\section*{Residual error of Laurent factorisation at coincident jumps}

\textbf{Conventions.} The functions $f$ and $g$ are complex-valued and $2\pi$-periodic. Each period divides into finitely many intervals, and on each of them the function extends to a twice continuously differentiable function on the closed interval. Such functions are called piecewise $C^2$ below. Fourier coefficients and partial sums are
\begin{equation}
f_k=\frac1{2\pi}\int_0^{2\pi} f(x)\,e^{-ikx}\,dx,\qquad
S_Mf(x)=\sum_{k=-M}^{M}f_k e^{ikx}.
\end{equation}
The truncated Laurent product with $2M+1$ harmonics is
\begin{equation}
P_M(x)=\sum_{n=-M}^{M}\ \sum_{m=-M}^{M} f_{n-m}\,g_m\,e^{inx}.
\label{eq:laurent}
\end{equation}
It uses the true coefficients of $g$ up to order $M$ and those of $f$ up to order $2M$. In matrix form, the Toeplitz matrix with entries $f_{n-m}$ multiplies the vector of the $g_m$. One-sided limits at a point $x_0$ are $f_\pm$ and $g_\pm$, and the jumps there are $D_f=f_+-f_-$ and $D_g=g_+-g_-$.

\textbf{Result.} For piecewise $C^2$ functions $f$ and $g$,
\begin{equation}
\lim_{M\to\infty}P_M(x_0)=\frac{f_+g_++f_-g_-}{2}-\frac{D_fD_g}{8}.
\label{eq:main}
\end{equation}
The first term is the mean value of $fg$ at $x_0$. The second is a residual error that persists whenever both functions jump at $x_0$, including the case in which $fg$ is continuous there.

A shift of the coordinate multiplies $f_k$ and $g_k$ by $e^{ikx_0}$ and carries $P_M(x_0)$ into the value at the origin. The proofs therefore take $x_0=0$. Harmonic numbers are $H_p=\sum_{k=1}^{p}1/k$ with $H_0=0$. They grow as $\ln p$, so $H_{2M+1}/M\to0$.

\subsection*{Problem 1. The error as a double sum}

Show that
\begin{equation}
P_M(0)=S_M(fg)(0)-R_M(f,g),\qquad
R_M(f,g)=\sum_{|n|\le M}\ \sum_{|m|>M}f_{n-m}\,g_m ,
\label{eq:rem}
\end{equation}
and that (\ref{eq:main}) is equivalent to $R_M(f,g)\to D_fD_g/8$.

\textbf{Solution.} Both functions are square integrable, so the coefficients of their product obey the convolution theorem
\begin{equation}
(fg)_n=\sum_{m=-\infty}^{\infty}f_{n-m}\,g_m ,
\end{equation}
and this series converges absolutely by the Cauchy--Schwarz inequality. Summing over $|n|\le M$ gives $S_M(fg)(0)$. The terms with $|m|\le M$ form $P_M(0)$ and the remaining ones form $R_M$, which proves (\ref{eq:rem}).

The product $fg$ is piecewise $C^2$. Dirichlet's theorem then gives $S_M(fg)(0)\to(f_+g_++f_-g_-)/2$. The difference between this mean value and the limit of $P_M(0)$ is the limit of $R_M$.

\subsection*{Problem 2. Two sawtooth functions}

Let $s(x)=(\pi-x)/(2\pi)$ for $0<x<2\pi$, continued periodically. It jumps by $1$ at the origin. Show that for $f=g=s$ and every $M\ge1$
\begin{equation}
P_M(0)=\frac{3}{4\pi^2}\sum_{k=1}^{M}\frac1{k^2},
\label{eq:saw}
\end{equation}
and hence that $R_M(s,s)\to1/8$.

\textbf{Solution.} Integration gives $s_0=0$ and $s_k=1/(2\pi i k)$ for $k\ne0$. Therefore
\begin{equation}
P_M(0)=-\frac1{4\pi^2}\sum_{0<|m|\le M}\frac1m\sum_{\substack{|n|\le M\\ n\ne m}}\frac1{n-m}.
\end{equation}
For $m>0$ the difference $n-m$ runs from $-(M+m)$ to $M-m$ without zero, so the inner sum is $H_{M-m}-H_{M+m}$. For $-m$ it has the opposite sign, and so has the factor $1/m$. The two signs of $m$ contribute equally:
\begin{equation}
P_M(0)=\frac{A_M}{2\pi^2},\qquad
A_M=\sum_{m=1}^{M}\frac{H_{M+m}-H_{M-m}}{m}.
\end{equation}

The sum $A_M$ follows from its increments, with $A_0=0$. The term $m=M$ is new and equals $H_{2M}/M$. The other terms change by
\begin{equation}
\frac1m\left(\frac1{M+m}-\frac1{M-m}\right)
=-\frac1M\left(\frac1{M+m}+\frac1{M-m}\right).
\end{equation}
Summed over $1\le m\le M-1$, the right side is $-(H_{2M-1}-1/M)/M$, because the denominators cover $1,\dots,2M-1$ except $M$. Hence
\begin{equation}
A_M-A_{M-1}=\frac1M\left(H_{2M}-H_{2M-1}+\frac1M\right)=\frac{3}{2M^2}.
\end{equation}
Adding the increments proves (\ref{eq:saw}). With $\sum_{k\ge1}1/k^2=\pi^2/6$ the limit of $P_M(0)$ is $1/8$. The function $s^2$ has both one-sided limits equal to $1/4$ at the origin, so $S_M(s^2)(0)\to1/4$. Equation (\ref{eq:rem}) then gives $R_M(s,s)\to1/4-1/8=1/8$.

\subsection*{Problem 3. One continuous factor}

Show that $R_M(f,g)\to0$ if at least one of the two functions is continuous on the whole period.

\textbf{Solution.} Let $f$ have jumps $D_p$ at points $x_p$. Integration by parts on each interval gives, for $k\ne0$,
\begin{equation}
f_k=\frac1{2\pi ik}\sum_pD_p\,e^{-ikx_p}+\frac{(f')_k}{ik}.
\end{equation}
The derivative $f'$ is piecewise $C^1$, and a further integration by parts gives $(f')_k=O(1/|k|)$. Thus there is a constant $A$ with $|f_k|\le A/|k|$, and with $|f_k|\le A/k^2$ if $f$ is continuous. The same holds for $g$ with a constant $B$.

\emph{Continuous $g$.} For fixed $|m|>M$ the integers $n-m$ with $|n|\le M$ are $2M+1$ consecutive integers of one sign. Hence $\sum_n|f_{n-m}|\le A\,H_{2M+1}$. Since $\sum_{|m|>M}1/m^2\le2/M$,
\begin{equation}
|R_M(f,g)|\le\frac{2AB\,H_{2M+1}}{M}\to0.
\end{equation}

\emph{Continuous $f$.} Now $|g_m|\le B/M$ for $|m|>M$. A given difference $m-n=k>0$ occurs $\min(k,2M+1)$ times in the double sum, and so does $-k$. Therefore
\begin{equation}
|R_M(f,g)|\le\frac{2AB}{M}\sum_{k=1}^{\infty}\frac{\min(k,2M+1)}{k^2}
\le\frac{2AB}{M}\left(H_{2M+1}+1\right)\to0,
\end{equation}
where the last step uses $\sum_{k>L}1/k^2<1/L$ with $L=2M+1$.

\subsection*{Problem 4. Jumps elsewhere in the period}

Let $s_a(x)=s(x-a)$, which has a unit jump at $a$. Show that $R_M(s_a,s_b)\to0$ unless $a=b=0$ modulo $2\pi$.

\textbf{Solution.} The coefficients of $s_a$ are $e^{-ika}/(2\pi ik)$ for $k\ne0$, so
\begin{equation}
R_M(s_a,s_b)=-\frac1{4\pi^2}\sum_{|m|>M}\frac{e^{im(a-b)}}{m}\sum_{|n|\le M}\frac{e^{-ina}}{n-m}.
\label{eq:rab}
\end{equation}
For $\theta\ne0$ modulo $2\pi$, every sum of $e^{in\theta}$ over consecutive integers has modulus at most $K=1/|\sin(\theta/2)|$, by the geometric series. Summation by parts extends this: with positive monotone weights of largest value $w$, the modulus is at most $Kw$.

\emph{Case $a\ne0$.} For fixed $m$ the weights $1/|n-m|$ are monotone in $n$ and at most $1/(|m|-M)$. With $\theta=-a$ and $m=M+j$,
\begin{equation}
|R_M(s_a,s_b)|\le\frac{K}{2\pi^2}\sum_{j=1}^{\infty}\frac1{j(j+M)}=\frac{K\,H_M}{2\pi^2M}\to0.
\end{equation}

\emph{Case $a=0$, $b\ne0$.} For each $n$ the sum over $m$ converges absolutely, so the order of summation may be exchanged. For $m>M$ the weights $1/[m(m-n)]$ are positive and decreasing, with largest value $1/[(M+1)(M+1-n)]$. For $m<-M$ the same holds with $n$ replaced by $-n$. Taking $\theta=-b$ and summing over $n$,
\begin{equation}
|R_M(s_0,s_b)|\le\frac{K\,H_{2M+1}}{2\pi^2(M+1)}\to0.
\end{equation}

\subsection*{Problem 5. The general result and continuous products}

Prove (\ref{eq:main}). Then let $f_\pm\ne0$ and $f_+g_+=f_-g_-=c$, so that $fg$ has no jump at $x_0$. Show that, with $r=f_+/f_-$,
\begin{equation}
\lim_{M\to\infty}P_M(x_0)=c\left[1+\frac{(f_+-f_-)^2}{8f_+f_-}\right]
=c\,\frac{r^2+6r+1}{8r}.
\label{eq:cont}
\end{equation}

\textbf{Solution.} Subtract from $f$ one sawtooth $D_ps_{x_p}$ for each of its jumps. The rest, $F$, is continuous once its values at the jump points are set to the common one-sided limits, and these values do not affect Fourier coefficients. Split $g$ in the same way into sawtooth functions $E_qs_{y_q}$ and a continuous rest $G$. Since $R_M$ is bilinear,
\begin{equation}
R_M(f,g)=\sum_{p,q}D_pE_q\,R_M(s_{x_p},s_{y_q})+R_M(F,g)+R_M(f-F,G).
\end{equation}
The last two terms vanish in the limit by Problem 3. In the double sum, Problem 4 removes every pair except the one with both jumps at the origin. That pair gives $D_fD_g/8$ by Problem 2. If either function has no jump there, the limit is zero, in agreement with $D_fD_g=0$. Problem 1 completes the proof of (\ref{eq:main}).

For the continuous product, $g_\pm=c/f_\pm$ and
\begin{equation}
D_fD_g=c\,(f_+-f_-)\left(\frac1{f_+}-\frac1{f_-}\right)=-c\,\frac{(f_+-f_-)^2}{f_+f_-}.
\end{equation}
Insertion in (\ref{eq:main}) gives (\ref{eq:cont}). The error is nonzero for $c\ne0$ and $f_+\ne f_-$.

For real $r>0$ with $r\ne1$, the limit divided by $c$ exceeds $1$. For real $r<0$, it is negative when $r<-3-2\sqrt2$ or $-3+2\sqrt2<r<0$, since $-3\pm2\sqrt2$ are the roots of $r^2+6r+1$. In these two ranges the Laurent product has the opposite sign to the true product.

The ratio $\lim_{M\to\infty}P_M(x_0)/c$ is plotted against $|r|$ for real $r$ of either sign, with the true value 1 as a horizontal line. For $r>0$ the curve touches this line only at $r=1$ and lies above it elsewhere. For $r<0$ it stays below the line, has its maximum of $1/2$ at $r=-1$, and changes sign at the two marked values of $|r|$.

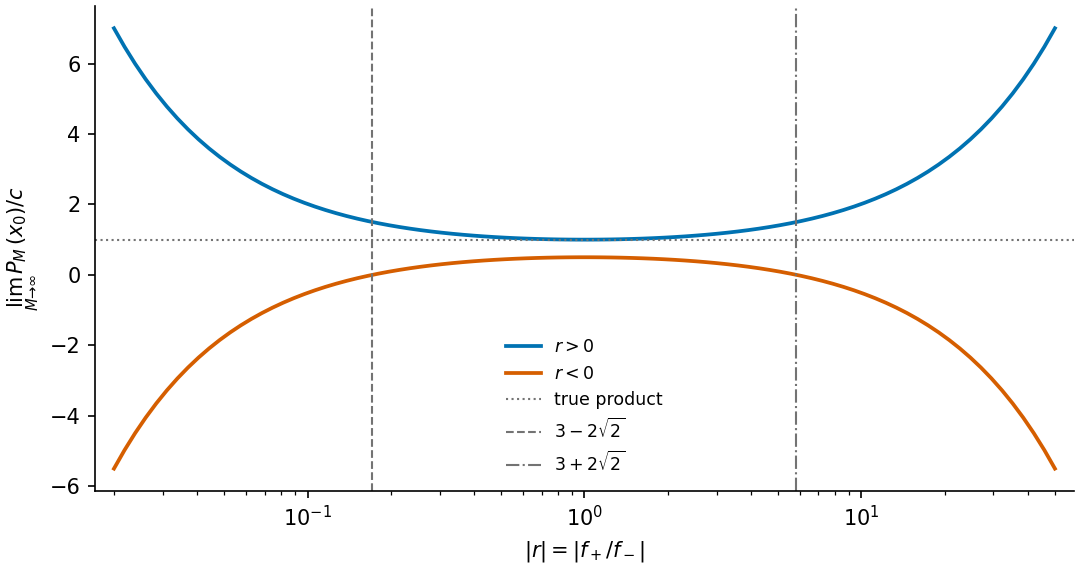

\subsection*{Problem 6. A half-filled grating at finite order}

Let $f$ equal $f_+$ on $0<x<\pi$ and $f_-$ on $-\pi<x<0$, with $f_\pm\ne0$, and let $g=1/f$. Show that for $M=2N$
\begin{equation}
P_{2N}(0)=1+\frac{(f_+-f_-)^2}{f_+f_-}\left(\frac14-Q_{2N}\right),
\label{eq:half}
\end{equation}
\begin{equation}
Q_{2N}=\frac2{\pi^2}\sum_{l=1}^{N}\frac{\psi(N+l+\frac12)-\psi(N-l+\frac32)}{2(2l-1)},
\label{eq:q}
\end{equation}
where $\psi$ is the digamma function, and that $Q_{2N}\to1/8$.

\textbf{Solution.} Let $q=1/2$ on $0<x<\pi$ and $q=-1/2$ on $-\pi<x<0$. Then $f=\bar f+D_fq$ and $g=\bar g+D_gq$, with $\bar f=(f_++f_-)/2$ and $\bar g=(g_++g_-)/2$. The function $q$ is odd, so $S_Mq(0)=0$ and the terms linear in $q$ drop out:
\begin{equation}
P_M(0)=\bar f\bar g+D_fD_g\,Q_M,\qquad Q_M=\sum_{|n|,|m|\le M}q_{n-m}q_m .
\end{equation}
Adding $f_+g_+=1$ and $f_-g_-=1$ gives $\bar f\bar g=1-D_fD_g/4$. With $D_fD_g=-(f_+-f_-)^2/(f_+f_-)$ this is (\ref{eq:half}).

The coefficients are $q_k=1/(\pi ik)$ for odd $k$ and zero for even $k$. Hence $m$ is odd and $n$ is even in $Q_M$. For $m=2l-1>0$ the difference $n-m$ runs through the odd integers from $-(2N+m)$ to $2N-m$. After cancellation there remain the negative reciprocals of the odd integers from $2N-2l+3$ to $2N+2l-1$. Their sum is
\begin{equation}
-\sum_{j=N-l+2}^{N+l}\frac1{2j-1}=-\frac12\left[\psi(N+l+\tfrac12)-\psi(N-l+\tfrac32)\right],
\end{equation}
by the recurrence $\psi(z+1)=\psi(z)+1/z$. The factor $q_{n-m}q_m=-1/[\pi^2(n-m)m]$ and the equal contribution of $-m$ give (\ref{eq:q}).

Applied to $f=g=q$, the general result gives $Q_M\to1/4-1/8=1/8$, since both jumps equal $1$ and $q^2$ has the one-sided limits $1/4$.

\subsection*{Problem 7. A copper--SiO$_2$ type sidewall}

A lamellar grating of metal lines in a dielectric is illuminated at a vacuum wavelength of 1064 nm with the magnetic field along the lines. The time factor is $e^{-i\omega t}$. The model sidewall has an assumed relative permittivity $\varepsilon_m=-50+4\,i$ on the metal side and an assumed $\varepsilon_d=2.1$ on the dielectric side. Find the displacement that the Laurent product of $\varepsilon$ and the normal electric field assigns to the sidewall as $M\to\infty$. Compare it with finite orders for a half-filled period and a trial field of uniform normal displacement.

\textbf{Solution.} Let $X$ run along the grating vector, let $\Lambda$ be the period, and set $x=2\pi X/\Lambda$. The complex permittivity includes the conduction current, so Maxwell's equations make $D_x=\varepsilon_0\varepsilon E_x$ continuous across the vertical sidewall. The field $E_x$ jumps together with $\varepsilon$. At a height where $E_x$ is piecewise $C^2$ in $x$ and $D_x$ is nonzero at the sidewall, (\ref{eq:cont}) applies with $f=\varepsilon$, $g=E_x$ and $c=D_x/\varepsilon_0$. The ratio of the reconstructed to the true displacement tends to
\begin{equation}
\rho=1+\frac{(\varepsilon_m-\varepsilon_d)^2}{8\,\varepsilon_m\varepsilon_d}.
\end{equation}
The formula is symmetric in the two permittivities, so both sidewalls of a line have the same $\rho$. Neither the period nor the line width enters, and the wavelength enters through the permittivities.

For the trial field, $E_x$ is proportional to $1/\varepsilon$, and (\ref{eq:half}) gives the ratio at finite order:

\begin{center}
\begin{tabular}{lcc}
$M$ & real part of ratio & imaginary part of ratio\\
\hline
20 & $-2.55$ & $0.261$\\
200 & $-2.28$ & $0.241$\\
$\infty$ & $-2.23$ & $0.238$
\end{tabular}
\end{center}

The larger of the two finite orders lies closer to the limit. The limit differs from the correct ratio $1$ by a complex error of modulus 3.24. Its real part is negative, so the in-phase part of the reconstructed displacement points against the true displacement. For this model sidewall, adding harmonics leads to the displaced value $\rho$ and not to $1$.